# Regeneration rate of a hot thyristor cell

## Problem

A thyristor memory cell at 125 °C has just received a trigger pulse on its gate. I want to know whether the stored charge regenerates, and how fast.

The cell is a p-n-p-n stack. I read it as two coupled transistors: index 1 is the pnp transistor, whose base is the inner n layer, and index 2 is the npn transistor, whose base is the inner p layer. The data are:

| Quantity | n base (1) | p base (2) | Status |
|---|---|---|---|
| Minority-carrier lifetime $\tau_i$ | 100 ns | 100 ns | given |
| Base width $W_i$ | 300 nm | 200 nm | assumed |
| Minority-carrier mobility $\mu_i$ at the cell temperature | 200 cm²/(V s) | 400 cm²/(V s) | assumed |

The pulse leaves an excess electron charge of magnitude $Q_0$ in the p base and no excess charge in the n base. The gate current is zero from then on.

Find:

1. the transit times, and whether a growing mode exists;
2. the growth rate $s$, and its limit for long lifetimes;
3. the time at which the p-base charge reaches $M=$ 20 times $Q_0$;
4. the change in $s$ when the diffusion profile in each base is allowed to lag behind the growing charge.

## Premises

I work with a one-dimensional model:

- Both bases are uniformly doped, nondegenerate and in low injection, so $\tau_i$ and $\mu_i$ are constants and minority carriers move by diffusion.
- The anode supply keeps the middle junction reverse biased during the interval considered. Carriers that reach this junction cross it without delay.
- Depletion-layer charges stay fixed. Junction leakage and equilibrium minority densities are set to zero.
- The emitters are ideal: the majority current into a base feeds storage and recombination in that base, with no injection back into the emitter.

$Q_1$ and $Q_2$ are the magnitudes of the excess minority charges. All currents below are magnitudes too. A positive $s$ means growth as $e^{st}$.

## Solution

### Transit times

For parts 1 to 3 I take the quasi-static profile without recombination inside the transit. The excess density then falls linearly from $n_0$ at the emitter edge to zero at the collector edge. With junction area $A$ and elementary charge $q$,

$$
Q=qA\int_0^W n_0\left(1-\frac{x}{W}\right)dx=\frac{qAn_0W}{2},\qquad I_C=\frac{qADn_0}{W}.
$$

The ratio of charge to collector current is the transit time:

$$
t_i=\frac{Q_i}{I_{C,i}}=\frac{W_i^2}{2D_i}.
$$

The Einstein relation supplies $D_i=\mu_i k_BT/q$. The absolute temperature is 398.15 K, so $k_BT/q$ is 34.3 mV. The diffusivities follow:

- $D_1$ = 200 cm²/(V s) × 34.3 mV = 6.86 cm²/s
- $D_2$ = 400 cm²/(V s) × 34.3 mV = 13.7 cm²/s

The transit times are then:

- $t_1$ = (300 nm)² / (2 × 6.86 cm²/s) = 65.6 ps
- $t_2$ = (200 nm)² / (2 × 13.7 cm²/s) = 14.6 ps

### Charge balance of the loop

Neutrality pairs each excess minority carrier in a base with an excess majority carrier. I can therefore count majority carriers instead. Those of the n base are electrons, and they arrive as the collector current of the npn transistor, $Q_2/t_2$. Those of the p base are holes, and they arrive as the collector current of the pnp transistor, $Q_1/t_1$. Recombination removes them at the rates $Q_i/\tau_i$. Hence

$$
\frac{dQ_1}{dt}=-\frac{Q_1}{\tau_1}+\frac{Q_2}{t_2},\qquad
\frac{dQ_2}{dt}=-\frac{Q_2}{\tau_2}+\frac{Q_1}{t_1}.
$$

I insert $Q_i\propto e^{st}$:

$$
\left(s+\frac1{\tau_1}\right)Q_1=\frac{Q_2}{t_2},\qquad
\left(s+\frac1{\tau_2}\right)Q_2=\frac{Q_1}{t_1}.
$$

A nonzero solution requires

$$
\left(s+\frac1{\tau_1}\right)\left(s+\frac1{\tau_2}\right)=\frac1{t_1t_2}.
$$

With $g=1/\sqrt{t_1t_2}$ the two roots are

$$
s_\pm=-\frac12\left(\frac1{\tau_1}+\frac1{\tau_2}\right)\pm\sqrt{\frac14\left(\frac1{\tau_1}-\frac1{\tau_2}\right)^2+g^2}.
$$

Both are real, and $s_-$ is negative.

### Part 1: does a growing mode exist?

The root $s_+$ is positive if and only if the square root exceeds $(1/\tau_1+1/\tau_2)/2$. Both sides are positive, so I may square them. This leaves $g^2>1/(\tau_1\tau_2)$, or

$$
\frac{\tau_1}{t_1}\,\frac{\tau_2}{t_2}>1.
$$

Each factor is the static current gain $I_C/I_B$ of one transistor, because a steady base current is $Q_i/\tau_i$. The condition says that the loop gain exceeds one.

For this cell the gains are:

- $\tau_1/t_1$ = 100 ns / 65.6 ps = 1520
- $\tau_2/t_2$ = 100 ns / 14.6 ps = 6860

Their product is 1.05 × 10⁷, which exceeds one. The model cell regenerates.

### Part 2: growth rate

The two lifetimes are equal here. I call their common value $\tau$, and the root reduces to

$$
s=g-\frac1\tau=\frac1{\sqrt{t_1t_2}}-\frac1\tau.
$$

The geometric mean of the transit times is 30.9 ps, so:

- $g$ = 32.3477 ns⁻¹
- $1/\tau$ = 0.0100 ns⁻¹
- $s$ = 32.3377 ns⁻¹

The charge of the growing mode rises by a factor $e$ in $1/s$ = 30.9 ps.

When both lifetimes go to infinity at fixed transit times, the general root $s_+$ tends to $g$. Recombination lowers the rate below this limit by the fraction $1/(g\tau)$ = 3.09 × 10⁻⁴.

Substituting the transit times shows what sets the limit:

$$
g=\frac{2\sqrt{D_1D_2}}{W_1W_2}=\frac{2k_BT}{q}\,\frac{\sqrt{\mu_1\mu_2}}{W_1W_2}.
$$

Halving both base widths at fixed mobilities multiplies $g$ by four. Temperature enters through $k_BT/q$ and through the mobilities, which I assumed directly at the cell temperature.

### Part 3: time to multiply the trigger charge

I remove the common decay by writing $Q_i=e^{-t/\tau}y_i$. The balances become $\dot y_1=y_2/t_2$ and $\dot y_2=y_1/t_1$, so $\ddot y_2=g^2y_2$. The initial conditions are $y_2(0)=Q_0$ and $\dot y_2(0)=0$, the latter because $Q_1(0)=0$. Therefore

$$
Q_2(t)=Q_0e^{-t/\tau}\cosh(gt),\qquad
Q_1(t)=Q_0\sqrt{\frac{t_1}{t_2}}\,e^{-t/\tau}\sinh(gt).
$$

The p-base seed splits equally between the growing and the decaying mode:

$$
Q_2(t)=\frac{Q_0}{2}e^{st}\left(1+e^{-2gt}\right).
$$

Setting $Q_2=MQ_0$ gives

$$
t_M=\frac1s\left[\ln(2M)-\ln\left(1+e^{-2gt_M}\right)\right].
$$

The numerical root is $t_M$ = 114.1 ps. At this time $e^{-2gt_M}$ is 6.24 × 10⁻⁴. Dropping it gives the short form $\ln(2M)/s$ = 114.1 ps.

The factor 2 inside the logarithm is the cost of seeding one base: half of the initial p-base charge belongs to the decaying mode. In the short form this costs an extra time $\ln 2/s$ = 21.4 ps.

### Part 4: letting the profile lag

The products of the rate from part 2 with the transit times are $st_1$ = 2.12 and $st_2$ = 0.471. The linear profile presumes that both are small compared with one. I therefore drop that premise and solve the diffusion equation for a growing mode.

With $n(x,t)=N(x)e^{st}$ and $r=s+1/\tau$,

$$
D\frac{d^2N}{dx^2}=rN,\qquad
N(x)=n_0\frac{\sinh[\kappa(W-x)]}{\sinh(\kappa W)},\qquad \kappa=\sqrt{\frac rD}.
$$

The collector current and the stored charge, apart from the factor $e^{st}$, are

$$
I_C=\frac{qADn_0\kappa}{\sinh(\kappa W)},\qquad
Q=\frac{qAn_0[\cosh(\kappa W)-1]}{\kappa\sinh(\kappa W)}.
$$

The base current must supply both storage and recombination, $I_B=sQ+Q/\tau=rQ$. Since $r=D\kappa^2$,

$$
\frac{I_B}{I_C}=\cosh(\kappa W)-1.
$$

Each base current is the other transistor's collector current, so the product of the two ratios is one. With $\kappa_iW_i=\sqrt{2rt_i}$, where $t_i$ still stands for $W_i^2/(2D_i)$,

$$
\left[\cosh\sqrt{2rt_1}-1\right]\left[\cosh\sqrt{2rt_2}-1\right]=1.
$$

For small arguments $\cosh\sqrt{2rt_i}-1$ tends to $rt_i$. Replacing both brackets by this leading term returns the charge-control equation $r^2t_1t_2=1$.

For positive $r$ the left side rises steadily from zero without bound, so there is one positive root. The power series of cosh has positive terms, which makes each bracket larger than $rt_i$. The root therefore lies below $g$, and the lag slows the regeneration.

For the cell data:

- $r$ = 27.11 ns⁻¹, which is 0.838 times $g$
- $s=r-1/\tau$ = 27.10 ns⁻¹
- $1/s$ = 36.9 ps

The charge-control rate is larger than this diffusion rate by the factor 1.19.

The same root gives the common lifetime at which growth stops. The equation fixes $r$ independently of $\tau$, so $s=0$ at $\tau=1/r$ = 36.9 ps. Charge control puts this threshold at $\tau=1/g$ = 30.9 ps. The given lifetime of 100 ns lies above both.

Both curves climb steeply through zero and then level off, so at the given lifetime, the right edge of the plot, the growth rate hardly depends on $\tau$ any more. They show $s$ from charge control and from the diffusion equation against the common lifetime, with the base widths fixed at 300 nm and 200 nm, the mobilities at 200 cm²/(V s) and 400 cm²/(V s), and the temperature at 125 °C. The diffusion lag lowers the rate by the same amount at every lifetime, which moves the zero crossing to a longer $\tau$.

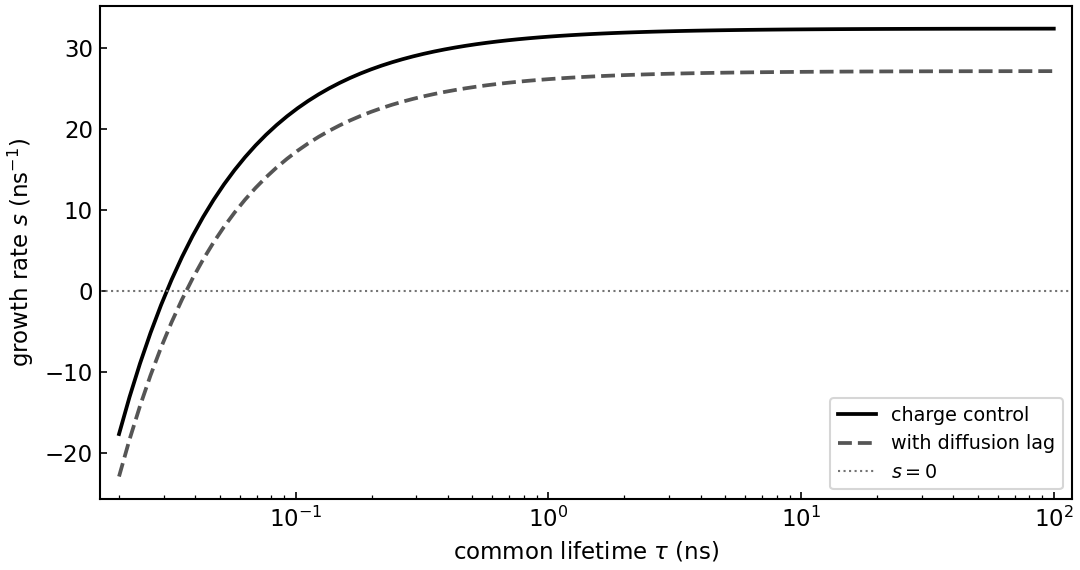

## Answers

| Quantity | Value for the model cell |
|---|---|
| Transit times $t_1$, $t_2$ | 65.6 ps, 14.6 ps |
| Loop gain | 1.05 × 10⁷, so a growing mode exists |
| Growth rate from charge control | 32.3 ns⁻¹ |
| Time to reach 20 times the seed, charge control | 114 ps |
| Growth rate with the diffusion lag | 27.1 ns⁻¹ |

These rates and times rest on the assumed widths and mobilities, and on the premises listed above.